Metal loss multiplied by the halide corrosion cycle: HF under a nickel seal face

Model

A closed pocket under a seal face holds N₀ moles of acid HX (X a halogen) and W moles of water. The metal M has valence z. One cycle is an attack followed by a hydrolysis:

attack: M + z HX → MX_z + (z/2) H₂
hydrolysis: MX_z + z H₂O → M(OH)_z + z HX

Premises:
P1. Each attack uses up all free acid. Metal is in excess and the products do not shield it.
P2. Each hydrolysis returns as HX a fraction r of the halide bound in the preceding attack. The fraction is the same in every cycle, with 0 ≤ r < 1.
P3. The remaining fraction 1 − r stays locked as MX_z. Locked halide, hydroxide and hydrogen take no further part.
P4. No acid enters or leaves the pocket.
P5. The water suffices for every hydrolysis.

The result

Cycle k = 1, 2, … starts with N₀r^(k−1) moles of acid and consumes N₀r^(k−1)/z moles of metal. The loss after n cycles is a geometric sum:

Lₙ = (N₀/z)(1 + r + … + rⁿ⁻¹) = N₀(1 − rⁿ)/[z(1 − r)].   (1)

Since r < 1, rⁿ → 0, and the final loss is

L = N₀/[z(1 − r)].   (2)

A single attack consumes N₀/z. The multiplier 1/(1 − r) is the mean number of attacks in which a halogen atom takes part before it is locked.

Each HX returned costs one H₂O. The total water demand is therefore

W* = N₀(r + r² + …) = N₀r/(1 − r),   (3)

and P5 means W ≥ W*. Equations (2) and (3) give L = (N₀ + W*)/z. Of the lost metal, N₀/z ends as halide and W*/z = rL as hydroxide.

Spread evenly over an area A of metal with ρ atoms per volume, the loss has the depth

d = L N_A/(ρA),   (4)

where N_A is the Avogadro constant.

Base case

HF in the amount N₀ = 10 nmol is trapped under A = 1 mm² of a nickel seal face. The model of the nickel and its pocket has these assumed parameters: z = 2, r = 0.8, W = 200 nmol and ρ = 9 × 10²² cm⁻³. All numbers below belong to this model.

A single attack consumes 5 nmol of metal. The multiplier is 5, so L = 25 nmol and d = 167 nm. The water demand is W* = 40 nmol, below the stock, so P5 holds.

Question

Make one change at a time from the base case; the new values are assumed. Predict the sign and size of the change in metal loss, first by reasoning, then by calculation. A prime marks the changed case.

(a) Twice as much HF is trapped.
(b) The return fraction rises to 0.9, or falls to 0.7.
(c) A vent lets a fraction f = 0.1 of the returned HF escape in each cycle.
(d) The pocket is dried to W = 100 nmol, to 20 nmol, or to zero.
(e) The face is made of a model metal with z = 3 and the same r.
(f) Each cycle takes half the time, at the same r.

(a) Twice the acid

Reasoning. Every cycle starts with twice the acid and consumes twice the metal. The loss doubles, provided the water covers the doubled demand.

Calculation. By (3) the demand is 80 nmol, still below the stock. Equation (2) gives L′ = 50 nmol.

(b) A different return fraction

Reasoning. Locking ends the corrosion, so the controlling quantity is 1 − r. Raising r to 0.9 halves the locked share per cycle. Each fluorine atom attacks twice as often and the loss doubles. Lowering r to 0.7 multiplies the locked share by 3/2, and the loss falls by one third.

Calculation. From (2),

L′/L = (1 − r)/(1 − r′).   (5)

The higher r gives L′ = 50 nmol, with a water demand of 90 nmol, within the stock. The lower r gives L′ = 16.7 nmol.

The tangent estimate is ΔL/L ≈ Δr/(1 − r), here ±50 %. Equation (5) gives a rise of 100 % and a fall of 33.3 %. The asymmetry follows from ∂²L/∂r² = 2N₀/[z(1 − r)³] > 0: the curve L(r) lies above its tangent on both sides.

(c) A vent

P4 is replaced: the initial charge attacks in full, and a fraction f of each returned portion escapes before the next attack. The water stock is unaffected.

Reasoning. Escape is a second sink for fluorine, so the loss falls. In the closed pocket an atom is returned r/(1 − r) = 4 times on average, and each return is now a chance to escape. To first order in f the fall is fr/(1 − r) = 40 %. This overestimates the fall, because an atom that has escaped has no further chances.

Calculation. The acid passed from one cycle to the next is multiplied by r(1 − f), which replaces r in the sum:

L′ = N₀/[z(1 − r + rf)].   (6)

Hence L′ = 17.9 nmol. The relative fall is

1 − L′/L = rf/(1 − r + rf) = 28.6 %,

larger than f and smaller than the first-order estimate. The escaped acid sums to rfN₀/(1 − r + rf), so the relative fall equals the escaped share of the charge. Setting L′ = L/2 gives f = (1 − r)/r, attainable for r ≥ 1/2. Here f = 0.250 halves the loss.

(d) Less water

P5 is replaced: hydrolysis follows P2 until the stock is gone, the last step being partial if need be. The acid from that step attacks once more and the cycling stops.

Reasoning. Water in excess of W* is never used, so removing it changes nothing. Below W*, each mole of water removed withholds one mole of acid and saves 1/z mole of metal. A stock of 20 nmol is half the demand. It halves the hydroxide part rL, so the loss falls by the fraction r/2.

Calculation. The total acid returned is the smaller of W and W*. Adding the initial charge and dividing by z,

L′ = [N₀ + min(W, W*)]/z.   (7)

For W = 100 nmol, L′ = 25 nmol, unchanged. For W = 20 nmol, L′ = 15 nmol, a fall of 40 %. For W = 0 the single attack remains, L′ = 5 nmol.

For W < W*, equation (7) does not contain r, so a rise in r has no effect on the final loss. The response to acid also weakens: at W = 20 nmol, doubling N₀ raises the loss to 20 nmol, by 33.3 %, where in (a) it doubled.

The final loss climbs ever more steeply with r while the water suffices, but turns flat at r = W/(N₀ + W), where the demand reaches the stock: at r = 0.667 for W = 20 nmol and at r = 0.909 for W = 100 nmol. A vent with f = 0.1 instead lowers the loss over the whole range and slows its rise without a plateau. The curves are equations (2), (6) and (7) at fixed N₀ = 10 nmol and z = 2.

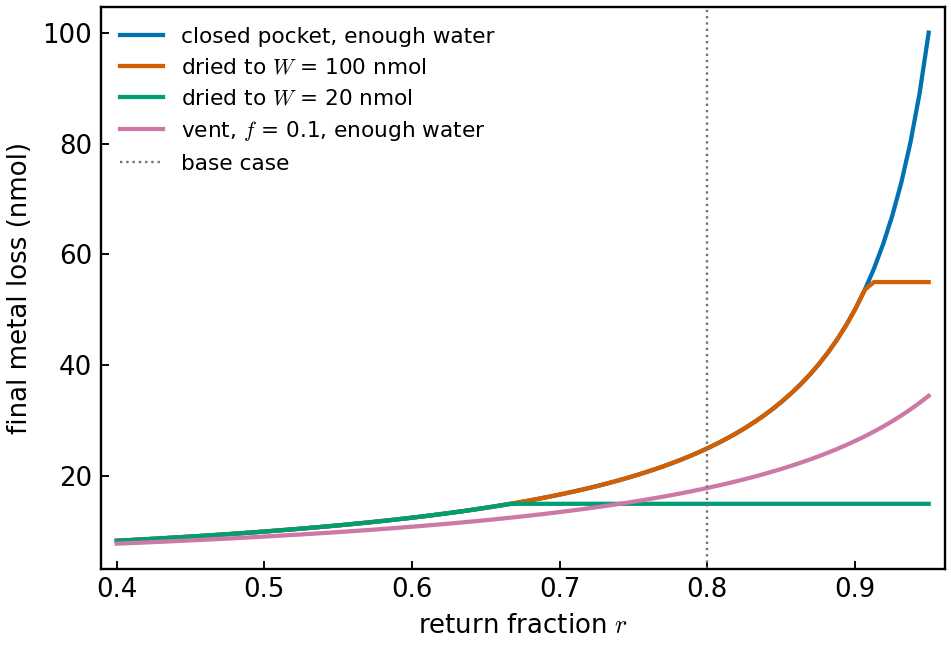

(e) Higher valence

Reasoning. The sequence of acid amounts N₀r^(k−1) does not depend on z. Each metal atom now takes three HF instead of two, so the loss in moles falls by one third.

Calculation. L′ = Lz/z′ = 16.7 nmol. The water demand (3) is unchanged.

(f) Faster cycles

Reasoning. Equation (2) contains no time, so the final loss is unchanged. At a fixed inspection time twice as many cycles have run, and the loss so far is larger. It is less than doubled, because the added cycles carry less acid than the earlier ones.

Calculation. Let the inspection come after m cycles of the base case, that is, after 2m fast cycles. By (1),

L₂ₘ/Lₘ = (1 − r²ᵐ)/(1 − rᵐ) = 1 + rᵐ.   (8)

For m = 5 the loss at inspection rises from 16.8 nmol to 22.3 nmol, by 32.8 %. The relative excess rᵐ tends to zero at late inspection.

Final losses compared

Depths follow from (4) with the same ρ and A in every row.

Case | loss (nmol) | depth (nm) | L′/L
base | 25 | 167 | 1
(a) twice the HF | 50 | 335 | 2
(b) r = 0.9 | 50 | 335 | 2
(b) r = 0.7 | 16.7 | 112 | 0.667
(c) f = 0.1 | 17.9 | 119 | 0.714
(d) W = 100 nmol | 25 | 167 | 1
(d) W = 20 nmol | 15 | 100 | 0.600
(d) W = 0 | 5 | 33.5 | 0.200
(e) z = 3 | 16.7 | 112 | 0.667
(f) faster cycles | 25 | 167 | 1